# Threshold for adsorbate ejection by a backscattered ion

**Claim.** An ion of mass $M_1$ and kinetic energy $E$ is reflected head-on from a substrate atom of mass $M_2>M_1$. On its way out it strikes, head-on, an adsorbate of mass $M_3$ bound by energy $E_b$. Within the model of section 1 the adsorbate leaves with kinetic energy to spare if and only if $E>E_{th}$, where

$$E_{th}=E_b\left(\frac{M_2+M_1}{M_2-M_1}\right)^2\frac{(M_1+M_3)^2}{4M_1M_3}.$$

## 1. Premises and conventions

Laboratory frame; $z$ points along the outward surface normal. Speeds are positive, velocities carry a sign. Mechanics is Newtonian.

1. **Initial state.** The ion moves inward with velocity $-v$, so $E=\tfrac12M_1v^2$. This is its kinetic energy just before it meets the substrate atom. Substrate atom and adsorbate are at rest.
2. **Inbound passage.** The ion exchanges neither energy nor momentum with the adsorbate on its way in.
3. **Two binary collisions.** The ion collides once with $M_2$, then once with $M_3$. During each collision the two partners are treated as free particles.
4. **Elasticity.** Internal energies are the same before and after each collision.
5. **No other losses.** The ion keeps its kinetic energy between the collisions.
6. **Bond.** After its collision the adsorbate moves in a static potential $V(z)$. It starts at the minimum, where $V=-E_b$. The potential rises monotonically towards $V=0$ far outside, and the force vanishes there.
7. **Geometry.** Both collisions are head-on: all velocities lie along $z$. Section 8 relaxes this premise.

Premise 3 ends the account after one ion–adsorbate collision. Energy from any later collision is not counted.

## 2. Lemma: head-on elastic collision

A projectile of mass $m$ and velocity $u$ hits a target of mass $M$ at rest. Afterwards the velocities are $u'$ and $w$.

Momentum conservation:

$$mu=mu'+Mw\quad\Rightarrow\quad m(u-u')=Mw.\qquad(1)$$

Energy conservation, multiplied by 2:

$$mu^2=mu'^2+Mw^2\quad\Rightarrow\quad m(u-u')(u+u')=Mw^2.\qquad(2)$$

A collision has taken place, so $w\neq0$. Dividing (2) by (1) gives

$$u+u'=w.\qquad(3)$$

Insert (3) in (1):

$$m(u-u')=M(u+u')\quad\Rightarrow\quad (m-M)u=(m+M)u'.$$

Hence

$$u'=\frac{m-M}{m+M}\,u,\qquad w=u+u'=\frac{2m}{m+M}\,u.\qquad(4)$$

The fraction of kinetic energy kept by the projectile is

$$\rho(m,M)=\frac{u'^2}{u^2}=\left(\frac{m-M}{m+M}\right)^2.\qquad(5)$$

The fraction passed to the target is

$$\gamma(m,M)=\frac{Mw^2}{mu^2}=\frac{M}{m}\,\frac{4m^2}{(m+M)^2}=\frac{4mM}{(m+M)^2}.\qquad(6)$$

The sum is $\rho+\gamma=1$, because $(m-M)^2+4mM=(m+M)^2$.

## 3. First collision: the ion turns round

Set $m=M_1$, $M=M_2$, $u=-v$ in (4). The ion's new velocity is

$$v_1=\frac{M_1-M_2}{M_1+M_2}(-v)=\frac{M_2-M_1}{M_2+M_1}\,v.\qquad(7)$$

- $M_2>M_1$: $v_1>0$, the ion moves outward.
- $M_2=M_1$: $v_1=0$, the ion stops.
- $M_2<M_1$: $v_1<0$, the ion continues inward.

So the condition $M_2>M_1$ is necessary for the second collision. The reflected ion has kinetic energy

$$E_1=\rho(M_1,M_2)\,E=\left(\frac{M_2-M_1}{M_2+M_1}\right)^2E.\qquad(8)$$

The substrate atom takes up $\gamma(M_1,M_2)E$ and recoils inward.

## 4. Second collision: the adsorbate is pushed outward

By premise 5 the ion reaches the adsorbate with velocity $v_1$. Set $m=M_1$, $M=M_3$, $u=v_1$ in (4). The adsorbate's velocity becomes

$$v_3=\frac{2M_1}{M_1+M_3}\,v_1>0.\qquad(9)$$

It points outward for every ratio $M_1/M_3$. By (6) the adsorbate's kinetic energy is

$$T_3=\frac{4M_1M_3}{(M_1+M_3)^2}\,E_1.\qquad(10)$$

With (8),

$$T_3=\frac{4M_1M_3}{(M_1+M_3)^2}\left(\frac{M_2-M_1}{M_2+M_1}\right)^2E.\qquad(11)$$

## 5. Escape condition

Right after the collision the adsorbate is still at the minimum of $V$. Its total energy is $T_3-E_b$, which the static potential conserves. At height $z$,

$$\tfrac12M_3\dot z^2=T_3-E_b-V(z).\qquad(12)$$

- $T_3>E_b$: since $V(z)\le0$, the right side is at least $T_3-E_b>0$. The outward speed never drops to zero, and the adsorbate leaves. Far outside it keeps the kinetic energy $T_3-E_b$.
- $T_3<E_b$: $V$ rises continuously from $-E_b$ towards 0, so it reaches the negative value $T_3-E_b$ at a finite height. There the speed is zero and the force points inward. The adsorbate turns back.
- $T_3=E_b$: the kinetic energy tends to zero as $V\to0$. This is the boundary case, with no kinetic energy left over.

Ejection with kinetic energy to spare therefore requires $T_3>E_b$, and this condition is sufficient.

## 6. Threshold

Put (11) into $T_3>E_b$ and divide by the positive factor in front of $E$:

$$\boxed{E>E_{th}=E_b\left(\frac{M_2+M_1}{M_2-M_1}\right)^2\frac{(M_1+M_3)^2}{4M_1M_3}}\qquad(13)$$

**Energy balance at $E=E_{th}$.** The incident energy splits into three parts:

| Carrier | Kinetic energy after both collisions |
|---|---|
| substrate atom | $\gamma(M_1,M_2)\,E_{th}$ |
| ion | $\rho(M_1,M_2)\,\rho(M_1,M_3)\,E_{th}$ |
| adsorbate | $\rho(M_1,M_2)\,\gamma(M_1,M_3)\,E_{th}=E_b$ |

The sum is $E_{th}$, since $\rho+\gamma=1$ holds for each collision.

**Energy after escape.** For $E>E_{th}$, (11) reads $T_3=E_b\,E/E_{th}$. Far outside the adsorbate has

$$T_\infty=E_b\left(\frac{E}{E_{th}}-1\right).\qquad(14)$$

## 7. How the masses enter

**Substrate mass.** Write

$$\frac{M_2+M_1}{M_2-M_1}=1+\frac{2M_1}{M_2-M_1}.$$

This exceeds 1 and falls as $M_2$ grows. It tends to 1 for $M_2\to\infty$ and diverges for $M_2\to M_1$ from above. A heavier substrate atom lowers the threshold.

**Adsorbate mass.** Write

$$\frac{(M_1+M_3)^2}{4M_1M_3}=1+\frac{(M_1-M_3)^2}{4M_1M_3}.$$

This is at least 1, with equality at $M_3=M_1$. Together with the substrate factor it gives $E_{th}>E_b$ for every finite $M_2$.

**Ion mass.** Treat $M_1$ as a continuous variable, $0<M_1<M_2$, at fixed $M_2$, $M_3$ and $E_b$. Differentiate the logarithm of (13):

$$\frac{d\ln E_{th}}{dM_1}=\frac{2}{M_2+M_1}+\frac{2}{M_2-M_1}+\frac{2}{M_1+M_3}-\frac1{M_1}.$$

Combine the first two terms and the last two:

$$\frac{d\ln E_{th}}{dM_1}=\frac{4M_2}{M_2^2-M_1^2}-\frac{M_3-M_1}{M_1(M_1+M_3)}.\qquad(15)$$

For $M_1\ge M_3$ the derivative is positive, so any minimum lies at $M_1<M_3$. There the derivative vanishes when

$$(M_3-M_1)(M_2^2-M_1^2)=4M_1M_2(M_1+M_3).\qquad(16)$$

Let $M_1$ run from 0 to the smaller of $M_2$ and $M_3$. The left side falls strictly from $M_3M_2^2$ to 0, while the right side rises strictly from 0. They cross once. The derivative is negative below the crossing and positive above it, so the crossing is the minimum of $E_{th}$.

The optimum ion is thus lighter than the adsorbate. Equal masses $M_1=M_3$ give the best second collision, but a lighter ion loses less in the first.

How far below the adsorbate mass does the optimum ion mass lie? The plot shows $E_{th}/E_b$ and its two factors against $M_1$ for a Ta substrate atom ($M_2=$ 180.948 amu) and an O adsorbate ($M_3=$ 15.999 amu). The second-collision factor is lowest at $M_1=M_3$, but the first-collision factor rises with $M_1$ and shifts the minimum of their product down to 10.1 amu.

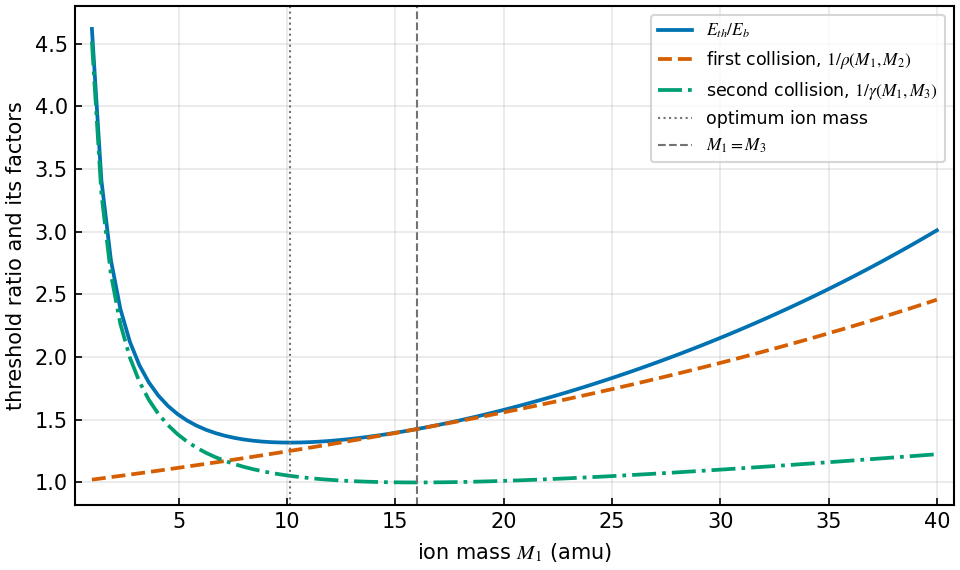

## 8. Directions other than head-on

### Off-centre hit on the adsorbate

Let the force between ion and adsorbate act along a fixed line, as for smooth hard spheres. This line makes an angle $\varphi$ with the reflected ion's velocity, $0\le\varphi<\pi/2$. The adsorbate leaves along the line with speed $w$. Momentum conservation gives the ion's final velocity components:

$$\text{along the line: } v_1\cos\varphi-\frac{M_3}{M_1}w,\qquad\text{across it: } v_1\sin\varphi.$$

Energy conservation then reads

$$M_1v_1^2=M_1v_1^2-2M_3wv_1\cos\varphi+\frac{M_3^2}{M_1}w^2+M_3w^2.$$

Cancel $M_1v_1^2$ and divide by $M_3w\ne0$:

$$w=\frac{2M_1}{M_1+M_3}\,v_1\cos\varphi.\qquad(17)$$

The transferred energy is $\gamma(M_1,M_3)E_1\cos^2\varphi$. For a given reflected energy $E_1$, the head-on hit transfers the most.

### Oblique reflection from the substrate atom

With exact reversal the outgoing path retraces the incoming one. An adsorbate on that path is then also met on the way in, and premise 2 switches this encounter off. If the ion is deflected by a laboratory angle $\theta<\pi$, the two paths separate. The adsorbate can then lie on the outgoing path and off the incoming one.

Let $r$ be the ratio of the ion's speed after reflection to its speed before, and $w_2$ the recoil speed of the substrate atom. The squared momentum balance and the energy balance are

$$M_2^2w_2^2=M_1^2v^2(1+r^2-2r\cos\theta),\qquad M_2w_2^2=M_1v^2(1-r^2).$$

Multiply the second by $M_2$, equate the two and divide by $M_1v^2$:

$$M_1(1+r^2-2r\cos\theta)=M_2(1-r^2),$$

$$(M_1+M_2)r^2-2M_1r\cos\theta-(M_2-M_1)=0.$$

For $M_2>M_1$ the product of the roots is negative, so one root is positive:

$$r(\theta)=\frac{M_1\cos\theta+\sqrt{M_2^2-M_1^2\sin^2\theta}}{M_1+M_2}.\qquad(18)$$

At $\theta=\pi$ this is $(M_2-M_1)/(M_2+M_1)$, in agreement with (7). The derivative is

$$\frac{dr}{d(\cos\theta)}=\frac{M_1\,r}{\sqrt{M_2^2-M_1^2\sin^2\theta}}>0.\qquad(19)$$

So the ion keeps more energy the less it is deflected.

Let the second collision stay head-on along the new direction. Let the adsorbate's escape along this direction cost the same $E_b$, with a potential of the form in premise 6. The threshold becomes

$$E_{th}(\theta)=\frac{E_b}{r^2(\theta)\,\gamma(M_1,M_3)}.\qquad(20)$$

By (19) it is largest at $\theta=\pi$, where it equals (13). At $\theta=\pi/2$, (18) gives $r^2=(M_2-M_1)/(M_2+M_1)$. For $\pi/2<\theta\le\pi$ therefore

$$\frac{M_2-M_1}{M_2+M_1}\,E_{th}<E_{th}(\theta)\le E_{th}.\qquad(21)$$

Equation (13) is the threshold of the head-on sequence. Oblique backward reflection ($\pi/2<\theta<\pi$) followed by a central hit lowers it, within the bounds (21).

## 9. Numerical illustration: H⁺ ejecting O from Ta

Masses: $M_1=$ 1.00728 amu (H⁺), $M_2=$ 180.948 amu (Ta), $M_3=$ 15.999 amu (O). The binding energy of O is an assumed model parameter, $E_b=$ 8 eV. The energies below are therefore those of the model.

1. **Reflection from Ta.** By (8) the ion keeps the fraction $\rho(M_1,M_2)=$ 0.9780 of its energy.
2. **Transfer to O.** By (6) the fraction passed on is $\gamma(M_1,M_3)=$ 0.2229.
3. **Threshold.** By (13),

$$\frac{E_{th}}{E_b}=\frac{1}{\rho(M_1,M_2)\,\gamma(M_1,M_3)},$$

which is 4.59. This ratio depends on the masses alone. With the assumed $E_b$, the threshold is $E_{th}=$ **36.7 eV**.

Energy balance at threshold:

| Carrier | Energy (eV) |
|---|---|
| Ta recoil | 0.81 |
| H⁺ after both collisions | 27.89 |
| O, spent on the bond | 8.00 |
| Sum | 36.70 |

The larger loss is in the second collision: the light ion keeps most of its energy when it strikes O.

For oblique backward reflection, (21) places the threshold between 36.29 eV and 36.70 eV.

An H⁺ ion of 50 eV lies above the threshold. By (14) the ejected O atom has 2.90 eV of kinetic energy far from the surface.